# Pulse excitation and free induction decay in a Fourier-transform microwave cavity

In cavity Fourier-transform microwave (FTMW) spectroscopy a short pulse polarises a molecular beam inside a resonator. The field that the molecules radiate afterwards, the free induction decay (FID), is recorded and Fourier transformed. At each **Predict** in the derivation of this signal, write down an answer before reading on.

## 1. Premises and conventions

Units are SI. Angular frequencies are written $\omega$, ordinary frequencies $\nu=\omega/2\pi$, and every width is a full width at half maximum (FWHM). The electric field points along $z$ and the cavity axis lies along $x$. The pulse starts at $t=-t_p$ and ends at $t=0$.

The results hold under six premises.

1. **Molecules.** They are independent rigid linear rotors without electronic or nuclear angular momentum, with levels $hBJ(J+1)$ and a permanent dipole $\mu$ along the molecular axis. The $J=1\leftarrow0$ transition lies at $\nu_0=2B$. Before the pulse the molecules have number density $n$, a Boltzmann distribution at rotational temperature $T$, and no coherence.
2. **Pulse.** During the pulse a molecule couples through its dipole to a classical field $\mathcal E\cos\omega t$ of constant amplitude. The detuning is $\delta=\omega-\omega_0$.
3. **Resonant terms.** The quantities $1/t_p$, $|\delta|$ and the Rabi frequency defined below are much smaller than $\omega_0$. Couplings that are off resonance by an amount of order $\omega_0$ are dropped.
4. **Relaxation.** The coherence decays exponentially with time constant $T_2\gg t_p$. Relaxation during the pulse is omitted.
5. **Cavity.** There is one mode, tuned to $\omega_0$ and uniform over the cross-section, with profile $\cos kx$ and $k=\omega_0/c$. Its quality factor is $Q\gg1$, and its free amplitude decays with time constant $\tau_c=2Q/\omega_0\ll t_p$. The action of the radiated field back on the molecules is omitted.
6. **Beam.** All molecules move along $x$ with one speed $v\ll c$, and $kvt_p\ll1$. They uniformly fill a fraction $f$ of the cavity volume, extend over a whole number of wavelengths, and stay in the mode while the signal is recorded.

## 2. The two levels

> **Predict.** The $J=1$ level has three sublevels. How many does the field connect to $J=0$, and is the transition dipole equal to $\mu$?

Let $\gamma$ be the angle between the molecular axis and $z$, so that $\mu_z=\mu\cos\gamma$. The rotor states $|J,M\rangle$ are spherical harmonics, with $Y_{00}=1/\sqrt{4\pi}$ and $Y_{10}=\sqrt{3/4\pi}\,\cos\gamma$. Hence $\cos\gamma\,Y_{00}=Y_{10}/\sqrt3$, and by orthogonality the ground state couples to the single state $|1,0\rangle$. Writing $|0\rangle=|0,0\rangle$ and $|1\rangle=|1,0\rangle$,

$$\mu_{01}=\langle 1|\mu_z|0\rangle=\frac{\mu}{\sqrt3}. \tag{1}$$

The diagonal elements of $\mu_z$ vanish by parity. The next transition, $J=2\leftarrow1$, lies at $2\omega_0$ and is dropped by premise 3, which leaves a two-level system.

Each of the two states is a single sublevel, so no degeneracy factor enters their Boltzmann weights. The initial difference of their number densities is

$$\Delta N_0=\frac{n}{q}\left(1-e^{-h\nu_0/k_BT}\right),\qquad q=\sum_{J=0}^{\infty}(2J+1)\,e^{-hBJ(J+1)/k_BT}. \tag{2}$$

## 3. Equations of motion

Define the Rabi frequency $\Omega=\mu_{01}\mathcal E/\hbar$, which carries the sign of $\mathcal E$. In the basis $|0\rangle,|1\rangle$ the Hamiltonian during the pulse is

$$H=\hbar\begin{pmatrix}0&-\Omega\cos\omega t\\-\Omega\cos\omega t&\omega_0\end{pmatrix}.$$

Normalise the density matrix $\rho$ so that its diagonal elements are number densities. The polarisation, or dipole moment per volume, is then $P=\mathrm{Tr}(\rho\mu_z)=\mu_{01}(\rho_{01}+\rho_{10})$.

> **Predict.** Can a population difference polarise the gas without any coherence?

It cannot, because $P$ contains no diagonal element of $\rho$. The population difference acts as the source of the coherence, as the equation $i\hbar\dot\rho=[H,\rho]$ shows when written out with $r_3=\rho_{00}-\rho_{11}$:

$$\dot\rho_{10}=-i\omega_0\rho_{10}+i\Omega r_3\cos\omega t,\qquad \dot r_3=-4\Omega\cos\omega t\;\mathrm{Im}\,\rho_{10}.$$

Separate the fast oscillation by setting $\rho_{10}=\tfrac12(r_1+ir_2)e^{-i\omega t}$ with real $r_1$ and $r_2$. The polarisation becomes

$$P=\mu_{01}\,(r_1\cos\omega t+r_2\sin\omega t), \tag{3}$$

so $r_1$ is the part in phase with the drive and $r_2$ is the part in quadrature. Substitution in the equations of motion gives

$$\dot r_1+i\dot r_2=i\delta\,(r_1+ir_2)+i\Omega r_3\left(1+e^{2i\omega t}\right),$$

$$\dot r_3=-\Omega r_2\,(1+\cos2\omega t)+\Omega r_1\sin2\omega t.$$

Premise 3 removes the terms at $2\omega$; this is the rotating-wave approximation. Taking real and imaginary parts leaves the Bloch equations

$$\dot r_1=-\delta\,r_2,\qquad \dot r_2=\delta\,r_1+\Omega r_3,\qquad \dot r_3=-\Omega r_2. \tag{4}$$

They give $r_1\dot r_1+r_2\dot r_2+r_3\dot r_3=0$. The vector $(r_1,r_2,r_3)$ starts at $(0,0,\Delta N_0)$ and therefore keeps the length $\Delta N_0$ throughout the pulse.

## 4. What the pulse leaves behind

> **Predict.** On resonance, does the polarisation keep growing as the pulse is made longer?

The fixed length of the vector limits the amplitude of $P$ to $\mu_{01}\Delta N_0$. To find the time dependence, differentiate the middle equation of (4) and insert the other two:

$$\ddot r_2=-\Omega'^2r_2,\qquad \Omega'=\sqrt{\Omega^2+\delta^2}.$$

Let $\tau=t+t_p$ be the time since the pulse began. The initial conditions are $r_2=0$ and $\dot r_2=\Omega\Delta N_0$, which fix $r_2$. Integrating the first and third equations of (4) then gives the other components:

$$\begin{aligned}r_1&=-\Delta N_0\,\frac{\Omega\delta}{\Omega'^2}\,(1-\cos\Omega'\tau),\\ r_2&=\Delta N_0\,\frac{\Omega}{\Omega'}\,\sin\Omega'\tau,\\ r_3&=\Delta N_0\left[1-\frac{\Omega^2}{\Omega'^2}\,(1-\cos\Omega'\tau)\right].\end{aligned} \tag{5}$$

Define the pulse area $\theta=\Omega t_p$. For $\delta=0$ the pulse ends with $r_1=0$, $r_2=\Delta N_0\sin\theta$ and $r_3=\Delta N_0\cos\theta$. By (3) the polarisation then has the amplitude

$$\boxed{P_0=\mu_{01}\,\Delta N_0\sin\Omega t_p.} \tag{6}$$

The first maximum lies at $\Omega t_p=\pi/2$, where the two populations are equal. At $\Omega t_p=\pi$ the populations are exchanged and the polarisation is zero.

For $|\theta|\ll1$, equation (6) becomes $P_0=\mu_{01}^2\mathcal E t_p\Delta N_0/\hbar$. At fixed weak field the polarisation is thus quadratic in the dipole. With the field adjusted to $\theta=\pi/2$ it is linear in the dipole, and the field required is proportional to $1/\mu$.

## 5. The excitation bandwidth

> **Predict.** How far can the drive be detuned before a weak pulse leaves no polarisation?

The polarisation amplitude at any detuning is $\mu_{01}A$, where $A=\sqrt{r_1^2+r_2^2}$ is taken at the end of the pulse. To first order in $\Omega$, replace $\Omega'$ by $|\delta|$ in (5). The identity $\sin^2u+(1-\cos u)^2=4\sin^2(u/2)$ then gives

$$A=\Delta N_0\,|\theta|\left|\frac{\sin y}{y}\right|,\qquad y=\frac{\delta\,t_p}{2}. \tag{7}$$

The first zeros lie at $y=\pm\pi$, which is a detuning of $\pm1/t_p$ in ordinary frequency. The amplitude is halved where $\sin y/y=1/2$, at $y_h$ = 1.895. The two half-amplitude points lie at $\delta=\pm2y_h/t_p$, so the bandwidth is

$$\Delta\nu_{\rm exc}=\frac{C}{t_p}, \tag{8}$$

where $C=2y_h/\pi$ = 1.21 for a weak pulse.

For $\theta=\pi/2$ use the conserved length, $A^2=\Delta N_0^2-r_3^2$. The amplitude falls to $\Delta N_0/2$ when $r_3$ has risen to $(\sqrt3/2)\Delta N_0$. With $R=\Omega't_p$, the last line of (5) turns this condition into

$$1-\frac{\pi^2}{4}\,\frac{1-\cos R}{R^2}=\frac{\sqrt3}{2}.$$

Its root is $R$ = 4.575. Since $|\delta|t_p=\sqrt{R^2-\pi^2/4}$, equation (8) holds with $C=\sqrt{R^2-\pi^2/4}\,/\pi$ = 1.37. In both cases the bandwidth is of order $1/t_p$.

## 6. Free decay

> **Predict.** After a detuned pulse, does the polarisation oscillate at the drive frequency or at the molecular frequency?

For $t>0$ the drive is off and relaxation is included, so that

$$\dot\rho_{10}=-\left(i\omega_0+\frac1{T_2}\right)\rho_{10}.$$

The drive frequency no longer appears. The solution is $\rho_{10}(0)\,e^{-i\omega_0t-t/T_2}$, and the polarisation is

$$P(t)=\mu_{01}\,e^{-t/T_2}\left[r_1(0)\cos\omega_0t+r_2(0)\sin\omega_0t\right].$$

Detuning changes the amplitude and phase of the oscillation, while its frequency is $\omega_0$. From here on take $\delta=0$, for which

$$P(t)=\mu_{01}\Delta N_0\sin\theta\;e^{-t/T_2}\sin\omega_0t. \tag{9}$$

## 7. Moving molecules in a standing wave

In the cavity the drive amplitude is $\mathcal E_0\cos kx$. By premise 6 a molecule is treated as stationary during the pulse, at a position $x_0$. With $\varphi=kx_0$, its pulse area is

$$\theta=\theta_0\cos\varphi,\qquad \theta_0=\frac{\mu_{01}\mathcal E_0t_p}{\hbar}. \tag{10}$$

At a later time $t$ it has carried its dipole to $x_0+vt$, where the mode profile is $\cos(\varphi+kvt)$.

The part of the polarisation that drives the mode is its projection on the mode profile. The mean of $\cos^2kx$ over the cavity is $1/2$, so this projection is

$$p(t)=\frac{\int P\cos kx\,dV}{\int\cos^2kx\,dV}=2f\,\big\langle P\cos(\varphi+kvt)\big\rangle,$$

where the brackets denote the average over $-\pi<\varphi<\pi$.

> **Predict.** The pulse area now varies from $-\theta_0$ to $\theta_0$ along the beam. Does the projection cancel? If it survives, is $\theta_0=\pi/2$ still the best choice?

Insert (9) and (10), and expand

$$\cos(\varphi+kvt)=\cos\varphi\cos kvt-\sin\varphi\sin kvt.$$

The product $\sin(\theta_0\cos\varphi)\sin\varphi$ is odd in $\varphi$ and averages to zero. For $0<\theta_0\le\pi$ the other product survives, because its two factors have the same sign. Expand the outer sine in its power series and use $\langle\cos^{2j+2}\varphi\rangle=\binom{2j+2}{j+1}/4^{j+1}$:

$$\big\langle\sin(\theta_0\cos\varphi)\cos\varphi\big\rangle=\sum_{j=0}^{\infty}\frac{(-1)^j}{j!\,(j+1)!}\left(\frac{\theta_0}{2}\right)^{2j+1}=\mathcal J_1(\theta_0).$$

This series defines the Bessel function of the first kind and order one, written $\mathcal J_1$ to distinguish it from the quantum number $J$. The projection is therefore $p=b(t)\sin\omega_0t$, with

$$b(t)=2f\mu_{01}\Delta N_0\,\mathcal J_1(\theta_0)\,e^{-t/T_2}\cos kvt. \tag{11}$$

The condition $\theta=\pi/2$ maximises the polarisation at one point. The projection on the mode has its first maximum at the larger antinode area $\theta_0$ = 1.841, where $\mathcal J_1$ = 0.582, because molecules away from the antinodes receive smaller areas. The choice $\theta_0=\pi/2$ gives 97.4% of that maximum.

The projection on the mode peaks at a larger area than the polarisation at an antinode, and it survives at $\theta_0=\pi$, where that polarisation vanishes. The plot shows both amplitudes at the end of a resonant pulse against $\theta_0$: $\sin\theta_0$ from (6) in units of $\mu_{01}\Delta N_0$, and $2\mathcal J_1(\theta_0)$ from (11) in units of $f\mu_{01}\Delta N_0$. In these units they coincide for a weak pulse, but the projection does not change sign until $\theta_0$ = 3.83.

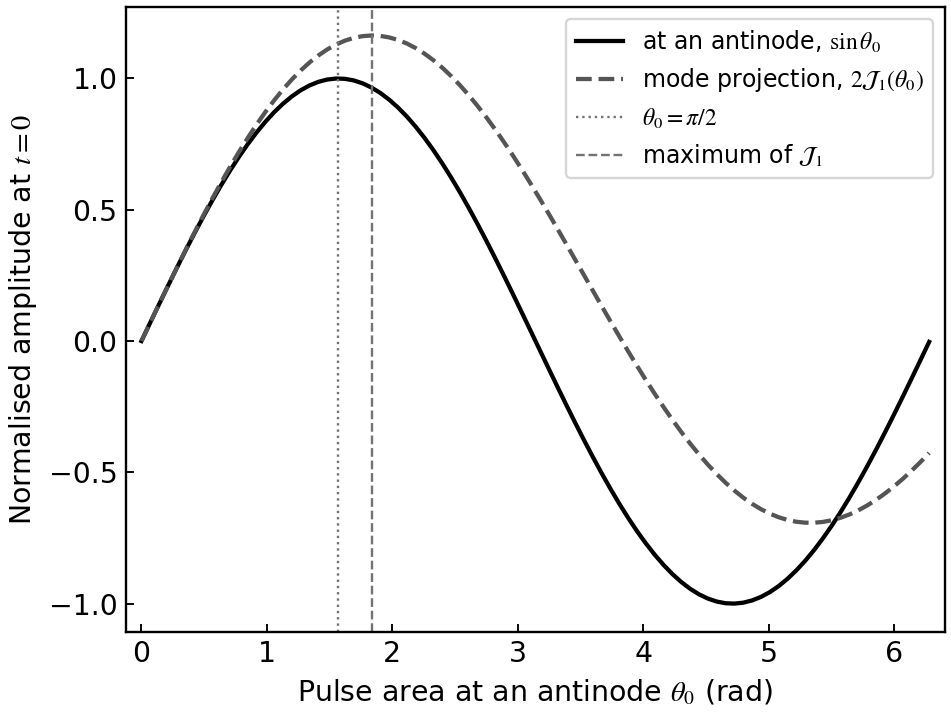

The factor $\cos kvt$ first vanishes at $t=\lambda/4v$, with $\lambda=2\pi/k$. At that moment the polarisation pattern has moved a quarter wavelength, and the molecules excited at the antinodes sit on the nodes of the mode.

> **Predict.** Would motion during the pulse change the frequency of this modulation?

On resonance, (4) is a rotation in the $(r_2,r_3)$ plane at the instantaneous rate $\Omega$, so the area is the time integral of $\Omega$. For a molecule that reaches $x_0$ at $t=0$,

$$\theta=\frac{\theta_0}{t_p}\int_{-t_p}^{0}\cos(\varphi+kvt)\,dt=\theta_0\,\frac{\sin\beta}{\beta}\cos(\varphi-\beta),\qquad \beta=\frac{kvt_p}{2}.$$

Repeating the average with $\varphi-\beta$ as the variable replaces $\theta_0$ in (11) by $\theta_0\sin\beta/\beta$, and $\cos kvt$ by $\cos(kvt+\beta)$. The modulation frequency is unchanged. Premise 6 amounts to setting $\beta$ to zero in these two factors.

## 8. The radiated field

Maxwell's equations, with the cavity loss of premise 5 represented by a damping term, give for the field $E(x,t)$

$$\frac{\partial^2E}{\partial t^2}+\frac{2}{\tau_c}\frac{\partial E}{\partial t}-c^2\frac{\partial^2E}{\partial x^2}=-\frac{1}{\varepsilon_0}\frac{\partial^2P}{\partial t^2}.$$

Set $E=E_c(t)\cos kx$ and project on the mode as in section 7:

$$\ddot E_c+\frac{2}{\tau_c}\dot E_c+\omega_0^2E_c=-\frac{\ddot p}{\varepsilon_0}.$$

> **Predict.** The source oscillates as $\sin\omega_0t$ and the cavity is resonant. What is the phase of the field?

It is in quadrature with the source. To see this, insert $E_c=a(t)\cos\omega_0t$, with envelopes $a$ and $b$ that vary slowly compared with $\omega_0$. The leading terms are

$$\ddot E_c+\omega_0^2E_c\simeq-2\omega_0\dot a\sin\omega_0t,\qquad \dot E_c\simeq-\omega_0a\sin\omega_0t,\qquad \ddot p\simeq-\omega_0^2b\sin\omega_0t.$$

All three share the factor $\sin\omega_0t$, and cancelling it leaves

$$\dot a+\frac{a}{\tau_c}=-\frac{\omega_0b}{2\varepsilon_0}.$$

The field thus responds to $b$ over a time $\tau_c$, and the remnant of the drive decays with the same time constant. By premises 4 to 6, $\tau_c$ is much shorter than both $T_2$ and $1/kv$, the times over which $b$ changes. For $t\gg\tau_c$ the term $\dot a$ can then be dropped, giving $a=-\omega_0\tau_cb/2\varepsilon_0=-Qb/\varepsilon_0$.

Define the recorded signal as $S=-E_c$, with the remnant of the drive excluded. This choice of sign makes the absorption spectrum positive when $\mathcal J_1>0$. With (11), the FID is

$$\boxed{S(t)=E_s\,e^{-t/T_2}\cos kvt\,\cos\omega_0t,\qquad E_s=\frac{2fQ\,\mu_{01}\Delta N_0}{\varepsilon_0}\,\mathcal J_1(\theta_0).} \tag{12}$$

For molecules at rest it reduces to $E_se^{-t/T_2}\cos\omega_0t$.

Integrating the envelope $|E_s|e^{-t/T_2}$ shows that this field supplies a pulse area of at most $\mu_{01}|E_s|T_2/\hbar$. For positive $\theta_0$ up to the first maximum of $\mathcal J_1$, the omission of back-action in premise 5 is taken to mean that this area is much smaller than $\theta_0$.

## 9. The spectrum

> **Predict.** Every molecule oscillates at $\omega_0$. How many lines does the Fourier transform of (12) contain, and where?

The product of cosines is a sum,

$$\cos kvt\,\cos\omega_0t=\tfrac12\left[\cos(\omega_0+kv)t+\cos(\omega_0-kv)t\right].$$

With $k=\omega_0/c$, there are two components of equal strength:

$$\boxed{\nu_\pm=\nu_0\left(1\pm\frac vc\right),\qquad \nu_+-\nu_-=\frac{2\nu_0v}{c}.} \tag{13}$$

These are the Doppler-shifted frequencies in the two travelling waves that make up the standing wave. Their mean is the rest frequency $\nu_0$, independent of $v$.

Define the spectrum as $F(\nu)=\int_0^\infty S(t)\,e^{-2\pi i\nu t}\,dt$. Since $S$ excludes the remnant of the drive and $\tau_c$ is short compared with $T_2$ and $1/kv$, use (12) from $t=0$. Each cosine splits into two exponentials, and each of these integrates as

$$\int_0^\infty e^{-t/T_2}\,e^{-2\pi i(\nu-\nu_\pm)t}\,dt=\frac{T_2}{1+i\xi_\pm},\qquad \xi_\pm=2\pi(\nu-\nu_\pm)T_2.$$

The partner exponentials give the same expression centred at $-\nu_\pm$. Near $\nu_0$ their size relative to the peak is of order $1/\omega_0T_2$, and they are dropped because $\omega_0T_2\gg\omega_0t_p\gg1$. This leaves

$$F(\nu)=\frac{E_sT_2}{4}\sum_\pm\frac{1-i\xi_\pm}{1+\xi_\pm^2}. \tag{14}$$

> **Predict.** Do the real part and the modulus of one component have the same width?

They do not. The real part, called the absorption mode, is the Lorentzian $1/(1+\xi^2)$. It is halved at $\xi=\pm1$, that is, at an offset of $\pm1/(2\pi T_2)$ from the centre. The modulus of one component taken alone is $1/\sqrt{1+\xi^2}$, which is halved at $\xi=\pm\sqrt3$. The widths are

$$\boxed{\Delta\nu_{\rm abs}=\frac{1}{\pi T_2},\qquad \Delta\nu_{\rm mod}=\frac{\sqrt3}{\pi T_2}.} \tag{15}$$

For a weak pulse or a $\pi/2$ pulse, the pulse length therefore sets the range of frequencies excited through (8), while $T_2$ sets the width of each line.

By (13) and (15), the ratio of the splitting to the absorption width is $D=kvT_2$. In terms of $\xi=2\pi(\nu-\nu_0)T_2$, the absorption doublet is proportional to

$$\frac{1}{1+(\xi-D)^2}+\frac{1}{1+(\xi+D)^2}.$$

Its second derivative at $\xi=0$ is $4(3D^2-1)/(1+D^2)^3$. The doublet consequently has a dip at its centre when $D>1/\sqrt3$.

## 10. Numerical illustration: a model of laser-ablated NaCl

Represent NaCl molecules, carried into the cavity by a beam after laser ablation, by the rotor of premise 1. Assume a dipole $\mu$ = 9 debye and a $J=1\leftarrow0$ frequency $\nu_0$ = 13 GHz.

For the beam assume $v$ = 500 m/s, $T$ = 2 K, $n$ = 1 × 10⁷ cm⁻³ and $T_2$ = 100 μs. For the cavity assume $Q$ = 2000 and $f$ = 0.1. Choose a resonant pulse of length $t_p$ = 1 μs. All results below belong to this model.

> **Predict.** Put the excitation bandwidth, the Doppler splitting and the linewidth in order of size.

**Excitation.** Equation (1) gives $\mu_{01}$ = 5.20 debye. Equation (2) gives $q$ = 6.76 and $\Delta N_0$ = 3.97 × 10⁵ cm⁻³. A local $\pi/2$ pulse needs the field $\pi\hbar/(2\mu_{01}t_p)$ = 9.56 V/m, and by (6) it leaves a polarisation of 6.88 × 10⁻¹⁸ C/m².

The first maximum of the cavity signal requires, by (10), an antinode field $\mathcal E_0$ = 11.2 V/m. With this drive, (12) gives an FID amplitude $E_s$ = 1.81 × 10⁻⁴ V/m. The wavelength is 2.31 cm, so the first null of the Doppler modulation comes at 11.5 μs.

**Premises.** The cavity time constant is $\tau_c$ = 49.0 ns. The quantities that the premises require to be small take these values:

| Quantity | Premise | Value |
|---|---|---|
| $\Omega/\omega_0$ at an antinode | 3 | 2.3 × 10⁻⁵ |
| $1/\omega_0t_p$ | 3 | 1.2 × 10⁻⁵ |
| $t_p/T_2$ | 4 | 0.010 |
| $\tau_c/t_p$ | 5 | 0.049 |
| $\mu_{01}E_sT_2/(\hbar\theta_0)$ | 5 | 0.0016 |
| $v/c$ | 6 | 1.7 × 10⁻⁶ |
| $kvt_p$ | 6 | 0.14 |

By section 7, motion during the pulse would lower the effective area by the fraction $1-\sin\beta/\beta$ = 7.7 × 10⁻⁴ and shift the phase of the modulation by $\beta$ = 0.068 rad.

**Spectrum.** Equations (8), (13) and (15) give the frequency scales:

| Quantity | Value in kHz |
|---|---|
| Excitation bandwidth, weak pulse | 1210 |
| Excitation bandwidth, local $\pi/2$ pulse | 1370 |
| Doppler splitting | 43.4 |
| Width of one component, modulus | 5.51 |
| Width of one component, absorption mode | 3.18 |

The excitation bandwidth is more than ten times the splitting, and the splitting exceeds the absorption width by the factor $D$ = 13.6, which is above the threshold $1/\sqrt3$. The model's $J=1\leftarrow0$ transition therefore appears in absorption mode as a resolved doublet: two equal Lorentzians, each 3.18 kHz wide, centred 21.7 kHz above and below 13 GHz.